# How fast does molten silicon resolidify after a 10 ns pulse, and when does it turn amorphous?

**Question.** A 10 ns laser pulse melts the surface of a silicon wafer, and the crystal then grows back from below. I know two expressions for the speed of the front. Interface kinetics gives $v=\mu(T_m-T_i)$, with $T_i$ the temperature of the front. Heat flow says that the latent heat must be carried off through the solid. Which of them sets the speed? Is there a small model that I can solve by hand and that also tells me when the melt turns amorphous? I want the 10 ns pulse as the slow case, to set against an ultrafast one.

---

**Answer.** Both set it, because they act in series. With $T_0$ the temperature of the cold solid, $l$ the thermal length, $K$ the thermal conductivity of the solid and $L_v$ the latent heat per volume,

$$
v=\frac{T_m-T_0}{\dfrac{1}{\mu}+\dfrac{L_v l}{K}} .
$$

If the melt turns amorphous once the front is driven faster than a critical speed $v_a$, this happens for

$$
l<l_a=\frac{K}{L_v}\left[\frac{T_m-T_0}{v_a}-\frac1\mu\right],
$$

provided that the bracket is positive. One unknown temperature is enough to show it.

## The model with one unknown

Take a flat front and count $v$ as positive when the crystal grows. The premises are:

1. The kinetics is linear, $v=\mu(T_m-T_i)$, with constant $\mu$.
2. The melt is uniform at $T_i$, so no heat flows through it to or from the front.
3. The solid is a single thermal link of conductance $K/l$ per area. It joins the front to a bath at $T_0<T_m$ and stores no heat.
4. $K$, $L_v$ and $l$ are constants.

The front releases the power $L_v v$ per area, and the link carries away $K(T_i-T_0)/l$. In the steady state the two are equal:

$$
L_v\,\mu\,(T_m-T_i)=\frac{K}{l}\,(T_i-T_0).
$$

The left side falls with $T_i$ and vanishes at $T_m$. The right side rises with $T_i$ and vanishes at $T_0$. They therefore cross once, at a temperature between $T_0$ and $T_m$:

$$
T_i=\frac{L_v\mu\,T_m+(K/l)\,T_0}{L_v\mu+K/l}.
$$

Putting this into the kinetic law gives

$$
v=\mu\,\frac{(K/l)(T_m-T_0)}{L_v\mu+K/l},
$$

and dividing numerator and denominator by $\mu K/l$ gives the speed stated at the top.

This is a circuit with two resistors. The total drop $T_m-T_0$ splits into an undercooling $T_m-T_i=v/\mu$ at the front and a drop $T_i-T_0=vL_vl/K$ in the solid. The speed plays the part of the current. In terms of the two separate limits,

$$
\frac1v=\frac1{v_k}+\frac1{v_h},\qquad v_k=\mu(T_m-T_0),\qquad v_h=\frac{K(T_m-T_0)}{L_v l}.
$$

So $v$ lies below both limits. The two resistances are equal at the length $l_*=K/(\mu L_v)$, and the speed can be written as $v=v_k/(1+l/l_*)$. Heat flow is the larger resistance for $l>l_*$, and kinetics for $l<l_*$.

## Numbers for the 10 ns pulse

I use a model semiconductor in the role of silicon. Its parameters are assumed round values, so the results belong to the model:

| Assumed quantity | Value |
|---|---|
| melting temperature $T_m$ | 1700 K |
| bath temperature $T_0$ | 300 K |
| kinetic coefficient $\mu$ | 0.06 m/(s K) |
| latent heat $L_v$ | 4 × 10⁹ J/m³ |
| conductivity $K$ | 25 W/(m K) |
| heat capacity per volume $c$ | 2.5 × 10⁶ J/(m³ K) |
| critical speed $v_a$ | 15 m/s |

The pulse duration $\tau$ enters through the thermal length. My convention is $l=2\sqrt{D\tau}$ with the diffusivity $D=K/c$. Here $D$ is 0.100 cm²/s, and the 10 ns pulse gives $l$ = 632 nm. For the ultrafast case I assume a thermal length of 100 nm directly.

For the 10 ns pulse the kinetic resistance $1/\mu$ is 16.7 K s/m and the thermal resistance $L_vl/K$ is 101 K s/m. Their sum divides a total drop of 1400 K, so the front moves at 11.9 m/s. Its undercooling is 198 K.

| | 10 ns pulse | ultrafast case |
|---|---|---|
| $l$ | 632 nm | 100 nm |
| $L_vl/K$ | 101 K s/m | 16 K s/m |
| $v$ | 11.9 m/s | 42.9 m/s |
| $T_i$ | 1502 K | 985.7 K |
| compared with $v_a$ | slower: crystal | faster: amorphous |

The length of equal resistances, $l_*$, is 104 nm. The slow pulse lies above it and is limited mainly by heat flow. The ultrafast case lies below it, so there kinetics is the larger resistance.

The series speed $v$ lies below both the kinetic limit $v_k$ and the heat-flow limit $v_h$ at every thermal length $l$, plotted here for a fixed total drop of 1400 K and the values of $\mu$, $L_v$ and $K$ in the table of assumed quantities. It approaches $v_k$ for short $l$ and $v_h$ for long $l$, and the two limits cross at $l_*$. The curve of $v$ falls through the critical speed $v_a$ at $l_a$ = 479 nm.

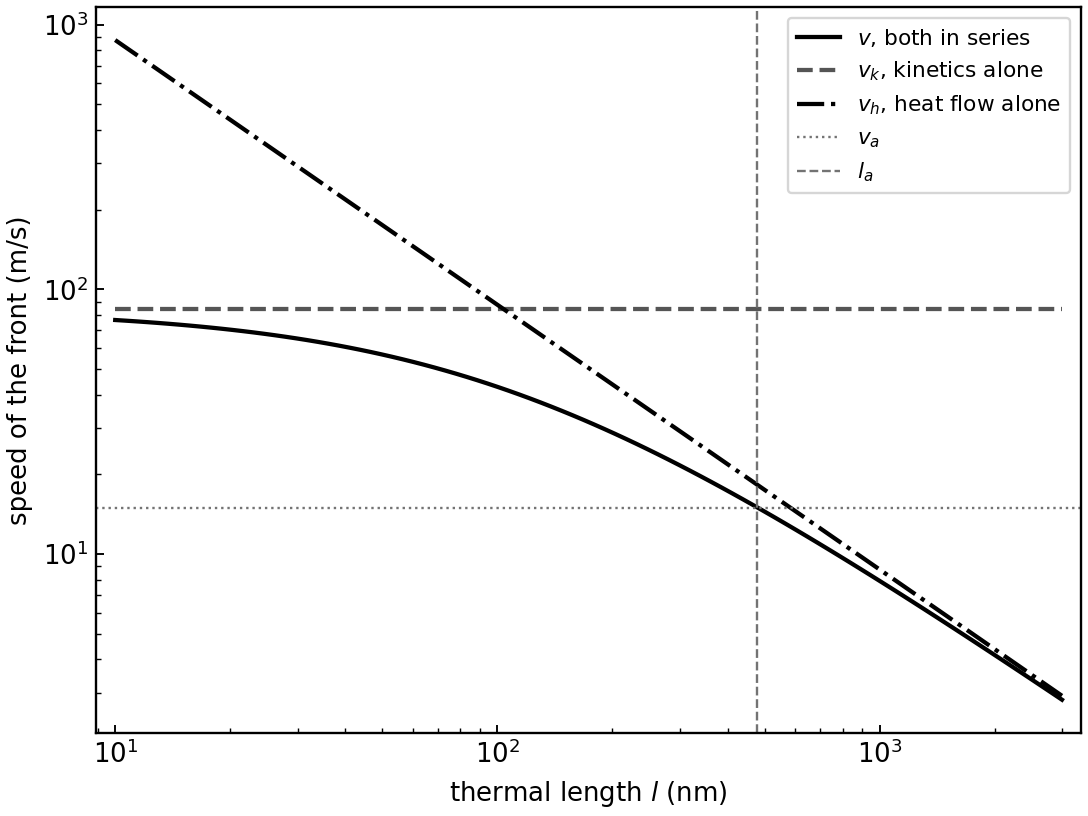

## Does one link stand for a real stretch of solid?

Under the same premises, yes. Cut the solid into $N$ equal slices, each with conductance $g=NK/l$. No slice stores heat, so the same flux $q=L_vv$ passes through all of them, and each has the temperature drop $q/g=ql/(NK)$. The $N$ drops add up to

$$
T_i-T_0=N\,\frac{ql}{NK}=\frac{L_v v\,l}{K},
$$

which no longer contains $N$. The one-link model therefore gives the same $T_i$ and $v$ as a chain of any length.

Three slices make this concrete. With two interior temperatures $\theta_1$ and $\theta_2$, and with $g=NK/l$ taken for three slices, the balances are

$$
\begin{aligned}
L_v\mu(T_m-T_i)&=g(T_i-\theta_1),\\
g(T_i-\theta_1)&=g(\theta_1-\theta_2),\\
g(\theta_1-\theta_2)&=g(\theta_2-T_0).
\end{aligned}
$$

The last two lines make the three drops equal. For the 10 ns pulse the temperatures from the front to the bath are 1502, 1101, 701 and 300 K. The first line then returns the one-link speed.

For $N\to\infty$ the chain becomes the continuous solid with $KT''=0$. Its profile is a straight line, and its flux is $K(T_i-T_0)/l$. This is quasi-steady conduction through a flat layer with constant $K$, and the single link reproduces its speed without error.

## When the melt turns amorphous

The extra premise is that crystal growth fails, and the melt turns amorphous, when the speed demanded of the crystalline front exceeds $v_a$. The condition $v>v_a$ reads

$$
\frac1\mu+\frac{L_vl}{K}<\frac{T_m-T_0}{v_a}.
$$

Solving for $l$ gives the bound $l_a$ stated at the top. The inequality keeps its direction because $K/L_v$ is positive. In terms of the limits above, $l_a=l_*(v_k/v_a-1)$.

The bracket is positive when $v_k>v_a$. If $v_k\le v_a$, no positive $l$ satisfies the condition, since $v<v_k$. Faster cooling cannot then push the front beyond $v_a$, because kinetics alone holds it back.

In the model $v_k$ is 84 m/s, which exceeds $v_a$, and $l_a$ is 479 nm. The 10 ns pulse has a longer thermal length and leaves crystal. The ultrafast case has a shorter one and leaves amorphous material. With $l=2\sqrt{D\tau}$ the boundary corresponds to a pulse duration

$$
\tau_a=\frac{l_a^2}{4D},
$$

which is 5.74 ns here.

## What changes if the solid stores heat?

The premise of a single thermal link left out the heat stored in the solid. It can be put back while the other premises stay. Let the plane at $T_0$ follow the front at the fixed distance $l$, and measure $x$ from the front into the solid. In this frame the new crystal moves towards $+x$ at speed $v$, so the steady heat equation is

$$
c\,v\,T'=K\,T'',\qquad T(0)=T_i,\quad T(l)=T_0 .
$$

Its solution is

$$
T(x)=T_0+(T_i-T_0)\,\frac{e^{vl/D}-e^{vx/D}}{e^{vl/D}-1}.
$$

The flux into the solid at the front, $-KT'(0)$, must equal $L_vv$. This gives $T_i-T_0=(L_v/c)(e^{vl/D}-1)$. Adding the undercooling $v/\mu$ yields an equation for the speed:

$$
\frac v\mu+\frac{L_v}{c}\left(e^{vl/D}-1\right)=T_m-T_0 .
$$

For $vl/D\to0$ the exponential may be expanded to first order, and the series formula returns. This is what "quasi-steady" means here. For finite $vl/D$ we have $e^{vl/D}-1>vl/D$, so the stored heat lowers the speed.

The threshold still has a closed form. Setting $v=v_a$ and using the definition of $l_a$,

$$
l_a'=\frac{D}{v_a}\ln\!\left(1+\frac{v_a l_a}{D}\right)<l_a .
$$

The left side of the speed equation rises with both $v$ and $l$, so a shorter $l$ still means a faster front, and the amorphous range is $l<l_a'$.

| | without stored heat | with stored heat |
|---|---|---|
| $v$, 10 ns pulse | 11.9 m/s | 9.12 m/s |
| $v$, ultrafast case | 42.9 m/s | 38.7 m/s |
| amorphous below | 479 nm | 361 nm |

For the 10 ns pulse $vl/D$ is 0.58 with the corrected speed, so the correction is visible in the numbers. Both verdicts survive it: the 10 ns pulse still gives crystal, and the ultrafast case still gives amorphous material.